An electron moves in the potential $-2U\cos Gx$, with $G=2\pi/a$ and $a=5$ bohr. How strong must this model potential be for the lowest band's Wannier function $w$ to fall below $10^{-3}$ bohr$^{-1/2}$ at a cut-off of 50 bohr? The curves come from plane-wave diagonalization, sampled midway between wells, with Bloch phases chosen so that $\psi_k(0)>0$.

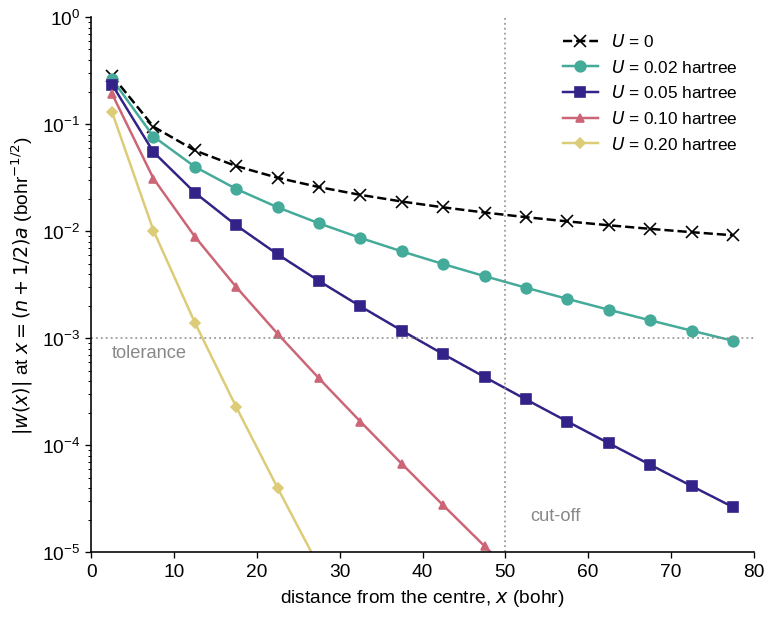

For weak $U$, only the plane waves $\kappa\pm G/2$ mix strongly near the zone boundary. Their energies differ by $G\kappa$ and their coupling is $-U$, so the mixing depends only on $s=\kappa/h$, where $h=2U/G$. The wave $\kappa+G/2$ has amplitude

$$c(s)=\left[\tfrac12\left(1-\frac{s}{\sqrt{1+s^2}}\right)\right]^{1/2}.$$

In the Fourier integral for $w$, this amplitude is a step of width $h$ at $G/2$, with a mirror image at $-G/2$. Integrating by parts leaves only the two steps:

$$w(x)\simeq\frac{\sqrt a}{\pi x}\,\mathrm{Im}\left[e^{iGx/2}D(hx)\right],\qquad D(t)=-\int_{-\infty}^{\infty}c'(s)\,e^{ist}\,ds.$$

Midway between wells, $e^{iGx/2}=\pm i$. Hence

$$x\,|w(x)|\simeq\frac{\sqrt a}{\pi}\,|\mathrm{Re}\,D(hx)|,$$

**a function of the product $Ux$ alone**, at fixed $a$.

**Test.** The salmon triangle at $x=12.5$ and the teal circle at $x=62.5$ share the same $Ux$. Their heights should differ by a factor of 5. Read both: they do, to within about 5 %.

**Choice.** The specification requires $x|w|=50\times10^{-3}=0.05$. Follow the dark blue curve to the place where its height equals $0.05/x$. This happens between two neighbouring squares, near $x=36$ bohr. Moving that point to the cut-off at constant $Ux$ gives

$$U\approx0.05\times\frac{36}{50}=0.036\ \text{hartree}.$$

Check this against the two curves that pass on either side of the dotted lines' intersection. With some margin, choose $U=0.04$ hartree, a gap of about $2U=0.08$ hartree, or 2.2 eV. Halving the cut-off at the same $x|w|$ would double the required gap, but would also double the tail amplitude accepted there.